Dear Clara,

Where the capacitance of a dielectric falls almost linearly with the logarithm of frequency over a wide band, its loss can be estimated from the slope. The six problems below derive this rule, find its error, and apply it to a vitreous silica film in a gate stack between 10 and 50 K.

I write the relative permittivity as $\varepsilon=\varepsilon'-i\varepsilon''$ with time factor $e^{+i\omega t}$, so that $\varepsilon''>0$ means loss. The response is linear and causal, and there is no dc conduction. The high-frequency limit of $\varepsilon'$ is $\varepsilon_\infty$, and $g=\varepsilon'-\varepsilon_\infty$. All logarithms are natural, and $x=\ln(\omega/\omega_0)$ with any fixed $\omega_0$.

\subsection*{Problem 1: Loss as an average of slopes}

Start from the Kramers--Kronig relation
\begin{equation}
\varepsilon''(\omega)=-\frac{2\omega}{\pi}\,\mathrm{P}\!\int_0^\infty\frac{g(u)}{u^2-\omega^2}\,du ,
\label{kk}
\end{equation}
where P denotes the principal value. Take $g$ to be smooth for $\omega>0$, with $g\to0$ at high frequency and $\omega g\to0$ at low frequency. Show that $\varepsilon''$ is a weighted integral of the local quantity
\begin{equation}
R(x)=-\frac{\pi}{2}\,\frac{d\varepsilon'}{dx}.
\label{rule}
\end{equation}

\textbf{Solution.} Put $u=\omega e^{y}$. Then $du=\omega e^y\,dy$ and $u^2-\omega^2=2\omega^2e^{y}\sinh y$, which turns \eqref{kk} into
\begin{equation}
\varepsilon''(x)=-\frac1\pi\,\mathrm{P}\!\int_{-\infty}^{\infty}\frac{g(x+y)}{\sinh y}\,dy .
\label{sinh}
\end{equation}
Here $g$ is written as a function of the logarithmic frequency. An antiderivative of $1/\sinh y$ is $\ln|\tanh(y/2)|$, so I integrate by parts on both sides of a small gap $|y|<\delta$. The two terms at the gap combine to $[g(x-\delta)-g(x+\delta)]\ln\tanh(\delta/2)$. This vanishes as $\delta\to0$, because the bracket is of order $\delta$ and the logarithm grows more slowly than $1/\delta$. At large $|y|$ the logarithm decays as $e^{-|y|}$, and the two limits assumed for $g$ remove the outer terms. What remains is
\begin{equation}
\varepsilon''(x)=\int_{-\infty}^{\infty}W(y)\,R(x+y)\,dy,\qquad
W(y)=\frac{2}{\pi^2}\ln\coth\frac{|y|}{2}.
\label{avg}
\end{equation}
The weight $W$ is positive, even in $y$, and largest around $y=0$. The loss at one frequency therefore collects the slopes of $\varepsilon'$ at all frequencies, with the nearest ones counting most.

\subsection*{Problem 2: The rule and the bandwidth it needs}

Show that $W$ has unit area. Then suppose that $R$ equals a constant $R_0$ for $|y|<Y$ around your frequency and lies between 0 and $R_0$ elsewhere. How far can $\varepsilon''$ differ from $R_0$?

\textbf{Solution.} For $y>0$ the logarithm has the expansion
\begin{equation}
\ln\coth\frac y2=\ln\frac{1+e^{-y}}{1-e^{-y}}=2\sum_{k=1,3,5,\dots}\frac{e^{-ky}}{k}.
\label{series}
\end{equation}
All terms are positive, so they may be integrated one by one. The area is $(2/\pi^2)\cdot 2\cdot 2\sum 1/k^2$ over odd $k$. Since that sum is $\pi^2/8$, the area is 1, and \eqref{avg} is a true average.

If $R$ were constant, the average would return that constant:
\begin{equation}
\varepsilon''=-\frac{\pi}{2}\,\frac{d\varepsilon'}{d\ln\omega}.
\label{logrule}
\end{equation}
This is the logarithmic derivative rule. A constant loss goes with an $\varepsilon'$ that falls linearly in $\ln\omega$.

For a finite range I integrate \eqref{series} from $Y$ upward and double the result. The weight outside $|y|<Y$ is
\begin{equation}
\eta(Y)=\frac{8}{\pi^2}\sum_{k=1,3,5,\dots}\frac{e^{-kY}}{k^2},
\label{eta}
\end{equation}
and hence $(1-\eta)R_0\le\varepsilon''\le R_0$. With one decade of constant slope on either side, $Y=\ln 10$ and $\eta=0.0811$. The rule can then exceed the loss, and the difference is at most this fraction of $R_0$.

\subsection*{Problem 3: The error for a power law}

Let the loss be nearly constant in the sense that $g=A\omega^{-m}$ at all frequencies, with $A>0$ and $0<m<1$. Find the ratio of the true loss to the rule, and write the result as an operator acting on $\varepsilon'$.

\textbf{Solution.} The conditions of Problem 1 hold for these exponents. From \eqref{rule}, $R=(\pi m/2)\,g$, and moving by $y$ multiplies $R$ by $e^{-my}$. The ratio is therefore the average of $e^{-my}$. Because $W$ is even, I may replace this factor by $\cosh my$ and use \eqref{series}:
\begin{equation}
\frac{\varepsilon''}{R}=\frac{8}{\pi^2}\sum_{k=1,3,5,\dots}\frac{1}{k^2-m^2}
=\frac{\tan z}{z},\qquad z=\frac{m\pi}{2}.
\label{ratio}
\end{equation}
The last step is the partial-fraction series of the tangent. Each term of the sum exceeds its value at $m=0$ and grows with $m$. The rule is thus too low for a power law, and increasingly so for steeper ones. Multiplying by $R=zg$ gives $\varepsilon''=g\tan z$. The loss has the same exponent as $g$, so you can read $m$ from the loss curve itself.

For small $m$ the ratio is $1+\pi^2m^2/12$ to second order. The true loss exceeds the rule by 5 per cent at $m=0.239$, found from the full expression \eqref{ratio}. Any smaller exponent gives a smaller excess.

Now let $D=d/d\ln\omega$. On $\omega^{-m}$ it acts as multiplication by $-m$, so $\varepsilon''=g\tan(m\pi/2)$ becomes
\begin{equation}
\varepsilon''=-\tan\!\left(\frac{\pi}{2}D\right)\varepsilon' .
\label{operator}
\end{equation}
The constant $\varepsilon_\infty$ drops out because $\tan 0=0$. By linearity, \eqref{operator} holds for finite sums of such powers. For other functions I treat it as formal shorthand for \eqref{avg}. Its first term is the rule \eqref{logrule}, and its next term adds $(\pi^2/12)\,d^2R/dx^2$.

\subsection*{Problem 4: A flat distribution of barriers}

Let relaxing units cross barriers $E$ with $\tau=\tau_0e^{E/k_BT}$, and let each contribute a Debye term $1/(1+i\omega\tau)$. The barriers are spread uniformly from $E_1$ to $E_2=E_1+\Delta E$, and the total strength is $\Delta\varepsilon$. Find $\varepsilon'$, $\varepsilon''$ and the height of the loss plateau.

\textbf{Solution.} Since $\ln\tau$ is linear in $E$, it is also uniformly distributed, between $\ln\tau_1$ and $\ln\tau_2$. Its range is
\begin{equation}
\Lambda=\ln\frac{\tau_2}{\tau_1}=\frac{\Delta E}{k_BT}.
\label{lambda}
\end{equation}
Put $q=\omega\tau$, $a=\omega\tau_1$ and $b=\omega\tau_2$. The average over $\ln\tau$ has $d\ln\tau=dq/q$, and the imaginary part of the Debye term gives
\begin{equation}
\varepsilon''=\frac{\Delta\varepsilon}{\Lambda}\int_a^b\frac{dq}{1+q^2}
=\Delta\varepsilon\,\frac{\arctan\omega\tau_2-\arctan\omega\tau_1}{\ln(\tau_2/\tau_1)} .
\label{loss}
\end{equation}
The real part is
\begin{equation}
\varepsilon'=\varepsilon_\infty+\frac{\Delta\varepsilon}{\Lambda}\int_a^b\frac{dq}{q(1+q^2)}
=\varepsilon_\infty+\Delta\varepsilon\left[1-\frac{1}{2\Lambda}\ln\frac{1+b^2}{1+a^2}\right].
\label{real}
\end{equation}
For $a\ll1\ll b$, which requires $\Lambda\gg1$, the difference of arctangents is close to $\pi/2$, and $\varepsilon''$ is close to the plateau value
\begin{equation}
P=\frac{\pi\,\Delta\varepsilon}{2\Lambda}=\frac{\pi\,\Delta\varepsilon\,k_BT}{2\,\Delta E}.
\label{plateau}
\end{equation}
If $\Delta\varepsilon$ and the barrier limits do not depend on temperature, the plateau rises in proportion to $T$. The reason is visible in \eqref{lambda}: heating squeezes the same units into a shorter range of $\ln\tau$, so more of them relax near a frequency that stays well inside the window from $1/\tau_2$ to $1/\tau_1$.

\subsection*{Problem 5: The error on the plateau}

Apply the rule to \eqref{real} and compare it with \eqref{loss} for $\tau_1<1/\omega<\tau_2$. Is the rule again too low?

\textbf{Solution.} Differentiating \eqref{real} gives
\begin{equation}
R=P\left[\frac{1}{1+a^2}-\frac{1}{1+b^2}\right].
\label{rflat}
\end{equation}
Subtract \eqref{loss}, written as $P(2/\pi)(\arctan b-\arctan a)$. With $\arctan b=\pi/2-\arctan(1/b)$, the difference splits into one term for each edge:
\begin{equation}
R-\varepsilon''=P\left[h(a)+h(1/b)\right],\qquad
h(q)=\frac{2}{\pi}\arctan q-\frac{q^2}{1+q^2}.
\label{err}
\end{equation}
Both arguments lie between 0 and 1. To find the sign of $h$, set $q=\tan\theta$, so that $h=2\theta/\pi-\sin^2\theta$ with $0<\theta<\pi/4$. On this interval $\sin^2\theta$ is convex, and it meets the straight line $2\theta/\pi$ at both ends. It therefore lies below the line, and $h>0$. The rule is too high throughout the window, opposite to the power law.

Equation \eqref{avg} explains the change of sign. For the power law, $R$ is a convex exponential in $x$, and averaging a convex function raises it. For the flat distribution, the average reaches past the edges of the plateau, where $R$ falls.

Setting $dh/d\theta=0$ gives $\sin2\theta=2/\pi$, and the largest contribution of one edge is
\begin{equation}
h_{\max}=\frac1\pi\arcsin\frac2\pi-\frac12\left(1-\sqrt{1-\frac{4}{\pi^2}}\right)=0.105.
\label{hmax}
\end{equation}
Deep inside the window, $h(q)$ approaches $2q/\pi$, so the relative excess of the rule is $(2/\pi)(\omega\tau_1+1/\omega\tau_2)$ to first order. By contrast, \eqref{rflat} and all its derivatives contain even powers of $a$ and $1/b$ alone. No finite number of terms of the operator series can produce this linear error. Here you need the average \eqref{avg} or the closed form \eqref{err}.

\subsection*{Problem 6: The silica film from 10 to 50 K}

You measure the film at $f=1$ kHz, and also at half and twice this frequency. Describe it by the flat distribution with these assumed parameters: $\tau_0=0.1$ ps, $E_1=5$ meV, $E_2=100$ meV and $\Delta\varepsilon=0.02$, all independent of temperature. The numbers below belong to this model film. Find the loss, test the rule, and say which temperature gives a reliable density of barriers.

\textbf{Solution.} First check that the frequency lies inside the window. The barrier with $\omega\tau=1$ is
\begin{equation}
E_\omega=k_BT\ln\frac{1}{\omega\tau_0},\qquad \omega=2\pi f .
\label{eomega}
\end{equation}
It moves from 18.3 meV at 10 K to 91.3 meV at 50 K. Both values lie between $E_1$ and $E_2$, so Problem 5 applies over the whole range.

Your readings give a finite difference instead of a derivative. The corresponding estimate is
\begin{equation}
R_2=\frac{\pi}{2}\,\frac{\varepsilon'(\omega/2)-\varepsilon'(2\omega)}{\ln4},
\label{two}
\end{equation}
which is the mean of $R$ over the logarithmic interval between the two readings. Equations \eqref{loss}, \eqref{real}, \eqref{plateau} and \eqref{rflat} then give:

\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $10^3P$ & $10^3\varepsilon''$ & $10^3R$ & $10^3R_2$\\
\hline
10 & 0.285 & 0.285 & 0.285 & 0.285\\
30 & 0.855 & 0.855 & 0.855 & 0.855\\
50 & 1.42 & 1.31 & 1.40 & 1.39
\end{tabular}
\end{center}

At 10 and 30 K the rule exceeds the loss by less than one part in a million, and the loss is proportional to temperature to the digits shown. At 50 K the upper barrier edge is close: $\omega\tau_2=7.55$. The loss has dropped below the plateau value, and the rule is too high by 7.27 per cent.

The plateau formula also yields the strength per unit barrier energy,
\begin{equation}
\frac{\Delta\varepsilon}{\Delta E}=\frac{2\varepsilon''}{\pi k_BT}.
\label{density}
\end{equation}
From the loss at 10 K you obtain 0.211 eV$^{-1}$, which agrees with the model's input. The loss at 50 K gives 0.193 eV$^{-1}$, which is too low because part of the relaxation needed for a full plateau is missing. Take the density from the two lower temperatures.

At 50 K the rule gives a better value for the loss at 10 kHz than for the loss at 1 kHz. At the higher frequency $\omega\tau_2$ is ten times larger, and the excess of the rule falls to 0.833 per cent. The lower edge stays far enough away for this to work, since $\omega\tau_1$ is then still below one millionth.

The rule $R$ is set against the true loss $\varepsilon''$ in the plot, as a function of frequency for the model film at 50 K, with the barrier limits, $\tau_0$ and $\Delta\varepsilon$ as assumed above. The two curves cross at the edge $\omega\tau_2=1$: the rule is too low on the left of it and too high on the right. Towards higher frequency both approach the plateau $P$, the rule sooner than the loss, and the gap between them closes.

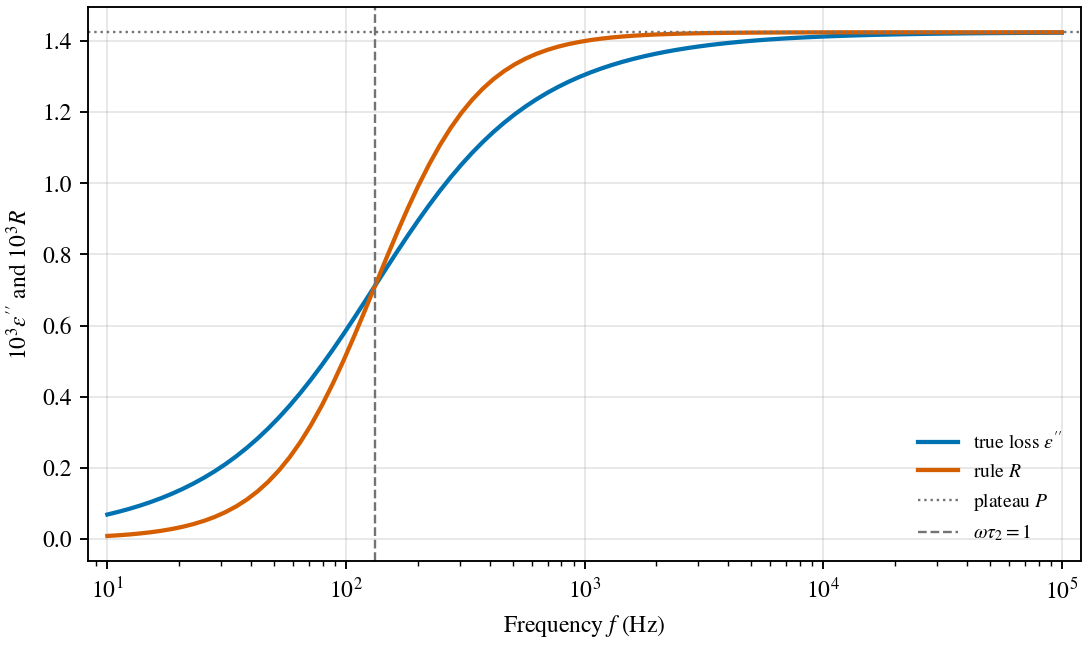

Yours,

Martin